Question: Slope of the high-energy tail in a first-order spherical-harmonics Boltzmann solver

I am checking a deterministic Boltzmann solver for silicon electrons near a drain junction. The lattice is at 400 K. The solver keeps f₀ and f₁, and its test case has isotropic optical-phonon scattering with a constant mean free path λ. I want a closed formula for the temperature Tₑ that describes the tail of f₀ in a field F. How do I derive it, and how can I separate the error of treating f₀ as slowly varying over one phonon energy from the error of dropping the higher harmonics? A chain of exercises with solutions would suit me best.

Answer:

For a tail f₀ ∝ exp(−ε/kTₑ), the result is

kTₑ = (2N + 1) [ ħω/2 + (qFλ)²/(3ħω) ].

It follows from equating two flows of electrons along the energy axis: the field drives them up and the phonons bring them down. Problems 1 to 3 derive the formula. Problems 4 and 5 remove its two approximations one after the other, and Problem 6 puts in the numbers.

MODEL AND CONVENTIONS

The electrons are nondegenerate, stationary and spatially uniform. They occupy one spherical parabolic band with kinetic energy ε = ħ²k²/(2m*), speed v = ħk/m* and density of states per spin g = k²/(2π²ħv).

F is the magnitude of the field and q > 0 the elementary charge, so the force on an electron has magnitude qF. The angle θ is measured from the direction of the force, and μ = cos θ.

Optical phonons of one energy ħω are the only scatterers. They are in equilibrium at the lattice temperature T, with N = 1/(exp(ħω/kT) − 1). Scattering is isotropic: an electron at ε emits a phonon at the rate c(N + 1)g(ε − ħω) and absorbs one at the rate cNg(ε + ħω), where c is a constant.

"Tail" means ε ≫ ħω and ε ≫ kTₑ. Corrections of relative order ħω/ε and kTₑ/ε are dropped. I write M = 2N + 1 and Θ = kTₑ.

PROBLEM 1. The upward flow due to the field

(a) Show that the mean free path is constant in the tail.
(b) With f = f₀(ε) + f₁(ε) cos θ, find f₁.
(c) Find the flow of electrons up the energy axis that the field produces.

Solution.

(a) For ε ≫ ħω the densities of final states g(ε ± ħω) both become g(ε). The total scattering rate is then cMg(ε). Dividing the speed by this rate and inserting g gives

λ = v/(cMg) = 2π²ħv²/(cMk²) = 2π²ħ³/(cMm*²).

The energy has cancelled. The scattering rate is therefore v/λ, and λ depends on the lattice temperature through M.

(b) The stationary Boltzmann equation is

(qF/ħ) ∂f/∂k_z = (∂f/∂t)_coll,

with z along the force. Acting on f₀, the left side gives qFv f₀′ cos θ, where the prime means d/dε. Isotropic scattering feeds electrons equally into all directions, so the gain term has no cos θ part. What remains on the right is the loss −(v/λ) f₁ cos θ. Equating the two coefficients of cos θ gives

f₁ = −qFλ f₀′.

For a decaying f₀ this is positive: more electrons move along the force than against it.

(c) Next comes the angular average of the Boltzmann equation. In spherical coordinates

∂/∂k_z = μ ∂/∂k + [(1 − μ²)/k] ∂/∂μ.

Applied to f₁μ, this is μ² df₁/dk + (1 − μ²)f₁/k. The average of μ² over the sphere is 1/3, so the average of the whole expression is

(1/3) df₁/dk + (2/3) f₁/k = [1/(3k²)] d(k²f₁)/dk.

Now use d/dk = ħv d/dε and k² = 2π²ħvg. After multiplication by g, the averaged field term becomes dΦ_F/dε with

Φ_F = (qF/3) g v f₁ = −[(qF)²λ/3] g v f₀′.

Φ_F is the number of electrons per volume, spin and time that the field carries upward through the energy ε.

PROBLEM 2. The downward flow due to phonons

(a) Write the collision term for f₀ as the derivative of a flow.
(b) Expand that flow for an f₀ that varies slowly over ħω.

Solution.

(a) Consider the pair of energies ε and ε + ħω. Emission takes electrons down and absorption takes them up, so the net downward rate per unit energy is

J(ε) = c g(ε) g(ε + ħω) [ (N + 1) f₀(ε + ħω) − N f₀(ε) ].

The states at ε gain J(ε) from above and lose J(ε − ħω) to the states below. Their balance is

g (∂f₀/∂t)_coll = J(ε) − J(ε − ħω) = dΦ_P/dε, where Φ_P(ε) = ∫ J(ε′) dε′ from ε − ħω to ε.

The integral has a direct meaning. A phonon event carries an electron downward through ε if its lower energy ε′ lies less than ħω below ε, and Φ_P counts these events minus the reverse ones.

(b) In the tail the product of the two densities of states is g(ε)² to leading order. Shifting the integration variable in the emission term gives

Φ_P = c g² [ (N + 1) ∫ f₀ dε′ (from ε to ε + ħω) − N ∫ f₀ dε′ (from ε − ħω to ε) ].

To second order in ħω the first integral is ħω f₀ + (ħω)² f₀′/2, and the second is ħω f₀ − (ħω)² f₀′/2. Hence

Φ_P = c g² ħω [ f₀ + (M ħω/2) f₀′ ].

The f₀ term is the mean energy loss. The f₀′ term is diffusion in energy: emission and absorption both contribute to it, which is why N + 1 and N add up to M.

PROBLEM 3. The tail temperature

(a) Combine the two flows and find Θ.
(b) The lattice is warmed while c and ω stay fixed. Does the tail become hotter or colder?

Solution.

(a) The angle-averaged Boltzmann equation now reads dΦ_F/dε = dΦ_P/dε, so Φ_F − Φ_P does not depend on energy. Both flows contain ε times a decaying exponential and vanish as ε → ∞. The constant is therefore zero, and Φ_F = Φ_P.

From Problem 1, cg = v/(λM). Insert this in Φ_P and divide both flows by gv/λ:

−[(qFλ)²/3] f₀′ = (ħω/M) [ f₀ + (M ħω/2) f₀′ ].

Multiply by M/ħω and collect the derivatives:

f₀ = −M [ ħω/2 + (qFλ)²/(3ħω) ] f₀′.

The solution is f₀ ∝ exp(−ε/Θ₀) with

Θ₀ = (2N + 1) [ ħω/2 + (qFλ)²/(3ħω) ].

The subscript 0 marks the slowly varying, first-order result. The first term comes from the random sequence of emissions and absorptions, the second from the random walk in energy that the field drives between collisions.

(b) With c fixed, the product λM = λ₀ is fixed, by Problem 1(a). In terms of λ₀,

Θ₀ = Mħω/2 + (qFλ₀)²/(3ħωM),

dΘ₀/dM = ħω/2 − (qFλ)²/(3ħω).

M grows with the lattice temperature. Warming the lattice therefore cools the tail when qFλ > √(3/2) ħω, and heats it when qFλ is smaller. In the first case the shorter free path outweighs the stronger phonon diffusion.

PROBLEM 4. Removing the assumption of slow variation

Keep f₀ and f₁, but do not expand f₀ in ħω.
(a) Find the equation for the tail slope and show that it has one positive solution.
(b) Check the limit F = 0.
(c) Find the leading correction to Θ₀.

Solution.

(a) Put f₀ = exp(−ε/Θ) into the unexpanded Φ_P of Problem 2(b) and define y = ħω/Θ and a = qFλ/ħω. The two integrals are elementary, and Φ_F = Φ_P becomes H(y) = 0 with

H(y) = (N + 1)(1 − e^(−y)) − N(e^y − 1) − M a² y²/3.

Here H(0) = 0 and H′(0) = 1, so H first rises. Its second derivative,

H″ = −(N + 1)e^(−y) − N e^y − 2Ma²/3,

is negative everywhere, and H → −∞ for large y. Thus H crosses zero once at positive y. I call the corresponding slope energy Θ₁.

(b) For a = 0 the equation factorises:

(1 − e^(−y)) (N + 1 − N e^y) = 0.

The positive root satisfies e^y = (N + 1)/N = exp(ħω/kT), so Θ₁ = kT. The electrons take the lattice temperature, as detailed balance requires. The expanded formula gives

Θ₀ = Mħω/2 = (ħω/2) coth(ħω/2kT)

instead, which tends to kT when ħω ≪ kT. This is the condition of slow variation at zero field.

(c) Expanding H to third order gives

H = y − (Θ₀/ħω) y² + y³/6 + O(y⁴).

Divide by y², multiply by ħω and use Θ = ħω/y. As ħω/Θ₀ → 0 at fixed N,

Θ₁ ≈ Θ₀ − (ħω)²/(6Θ₀).

The relative error of the slow-variation step is thus (ħω/Θ₀)²/6 to leading order.

PROBLEM 5. Removing the truncation after f₁

Keep the full angular dependence in the tail.
(a) Derive the new equation for Θ and show that it has one positive solution.
(b) Is the first-order tail too cold or too hot?

Solution.

(a) Try f = exp(−ε/Θ) φ(μ). The energy derivative in the force term gives −qFvμf/Θ. The angular derivative carries the factor qF/(ħk), which is smaller by Θ/(ħkv) = Θ/(2ε) and drops out in the tail. Let ⟨φ⟩ be the average of φ over the sphere. Scattering into ε comes from ε + ħω with weight N + 1 and from ε − ħω with weight N, so

−(qFv/Θ) μφ = −(v/λ) φ + (v/λ) S(y) ⟨φ⟩,

S(y) = [ (N + 1)e^(−y) + N e^y ]/M.

With b = qFλ/Θ = ay this gives φ = S⟨φ⟩/(1 − bμ), which is positive in all directions for b < 1. Averaging both sides over the sphere gives the condition

G(y) = S(y) · artanh(b)/b = 1.

To see that it has one solution, take the logarithm. S is a sum of exponentials, so ln S is convex. The factor artanh(b)/b is the average of 1/(1 − bμ), and each of these functions has a convex logarithm in b. An average keeps that property, so ln G is convex in y. It starts at zero with slope −1/M and goes to +∞ as b → 1. It therefore returns to zero once, at a value y∞ that defines Θ∞ = ħω/y∞.

(b) The condition H = 0 of Problem 4 can be written as S = 1 − b²/3. The two conditions can be compared through the series

artanh(b)/b = 1 + b²/3 + b⁴/5 + …,
1/(1 − b²/3) = 1 + b²/3 + b⁴/9 + ….

The coefficients 1/(2n + 1) of the first are larger than 3^(−n) from n = 2 on. If the first-order root y₁ has b < 1, then G(y₁) > 1, and y₁ lies beyond y∞. If it has b ≥ 1, it lies beyond y∞ as well, since y∞ has b < 1. In both cases

Θ∞ > Θ₁.

At equal λ, F and N, the first-order expansion makes the tail too cold.

PROBLEM 6. Silicon electrons near a drain junction

The lattice is at 400 K. The high-field region is modelled as a uniform field F = 3 × 10⁵ V/cm, and the mean free path at this lattice temperature is assumed to be λ = 7 nm. The phonon energy is taken from the transverse optical frequency of silicon, 517 cm⁻¹ (300 K; compiled value, Ioffe Institute), and kept fixed with temperature. The spherical band and the single phonon energy remain model assumptions, so the temperatures below belong to this model.

(a) Find Tₑ from the closed formula.
(b) Separate the two errors, also for F = 2 × 10⁵ and 4 × 10⁵ V/cm.
(c) By what factor does f₀ fall between two tail energies 1 eV apart?
(d) How does the tail temperature change if the lattice is at 300 K, with the same coupling c?

Solution.

(a) The phonon energy is ħω = 64.1 meV and kT = 34.5 meV. This gives N = 0.184 and 2N + 1 = 1.37. The energy gained over one mean free path along the force is qFλ = 210 meV. The two parts of the formula are

(2N + 1) ħω/2 = 43.9 meV,
(2N + 1) (qFλ)²/(3ħω) = 314 meV.

Their sum is Θ₀ = 358 meV, or

Tₑ = 4150 K.

The field part is the larger one.

(b) The roots of Problems 4 and 5 give, at the three fields:

F = 2 × 10⁵ V/cm: Θ₀ = 183 meV, Θ₁ = 180 meV, Θ∞ = 204 meV
F = 3 × 10⁵ V/cm: Θ₀ = 358 meV, Θ₁ = 356 meV, Θ∞ = 386 meV
F = 4 × 10⁵ V/cm: Θ₀ = 602 meV, Θ₁ = 601 meV, Θ∞ = 633 meV

The difference Θ₀ − Θ₁ is the error of slow variation, and Θ∞ − Θ₁ is the error of the truncation after f₁. At all three fields the truncation error is the larger of the two. Relative to Θ∞ it amounts to 12, 7.7 and 5.1 percent, so it shrinks as the field grows. The ratio f₁/f₀ = qFλ/Θ₀ of the closed formula shrinks too: it is 0.763, 0.587 and 0.465.

This settles what to compare with what. A solver that keeps f₀ and f₁ and treats the phonon step as a finite jump should approach Θ₁ as its energy grid is refined. Θ₀ is the target if the collision term itself has been expanded to second order in ħω, and Θ∞ is the target when the number of harmonics is raised.

The two error curves cross at a field below 2 × 10⁵ V/cm: slow variation is the larger error on the low-field side, truncation after f₁ on the high-field side. Both errors are plotted relative to Θ∞ against F, with the lattice at 400 K, λ = 7 nm and ħω = 64.1 meV held fixed. The slow-variation error falls steadily with the field, while the truncation error first rises and then declines.

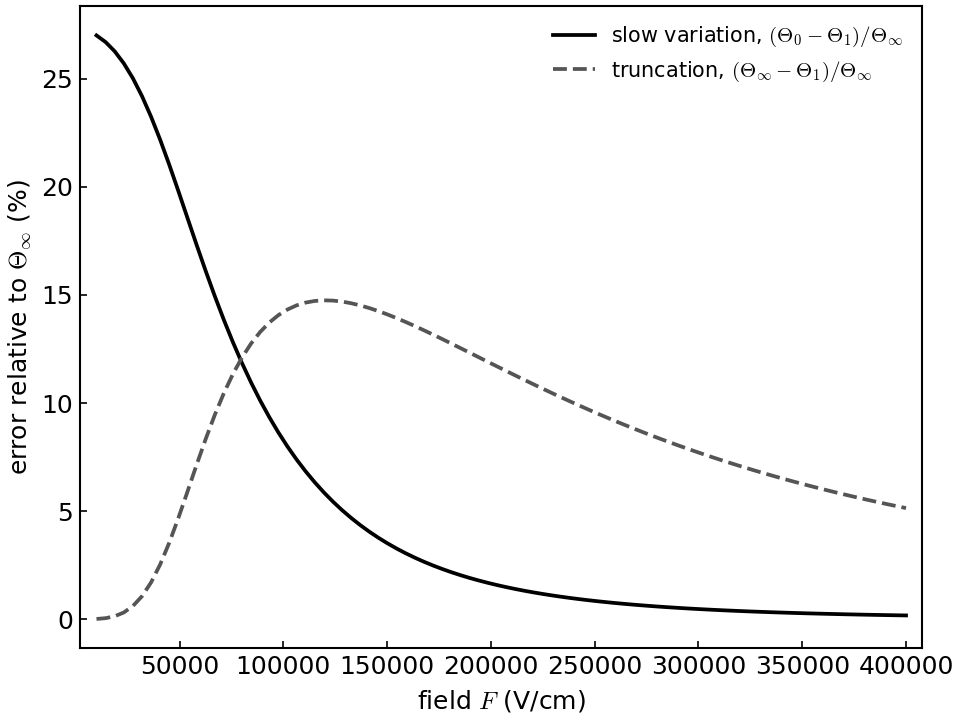

(c) At F = 3 × 10⁵ V/cm the closed formula gives

f₀(ε + 1 eV)/f₀(ε) = 0.0611.

With all harmonics the ratio is 0.0748. At zero field the same interval would give exp(−1 eV/kT) = 2.52 × 10⁻¹³. The ratio is r = exp(−Δε/Θ) for an interval Δε, so dr/r = (Δε/Θ) dΘ/Θ: a small relative error in Θ is multiplied by Δε/Θ. Here the interval of 1 eV is larger than Θ, and the relative error of the ratio, 18 percent, exceeds that of Θ₀ itself, 7.2 percent.

(d) By Problem 3(b), the field above which a warmer lattice gives a colder tail is √(3/2) ħω/(qλ) = 1.12 × 10⁵ V/cm at 400 K. The field F = 3 × 10⁵ V/cm is above it. At 300 K the factor 2N + 1 falls to 1.18, and the fixed product λ(2N + 1) lengthens the mean free path to 8.10 nm. The closed formula then gives

Tₑ = 4660 K,

which is higher than the 4150 K found for the warmer lattice.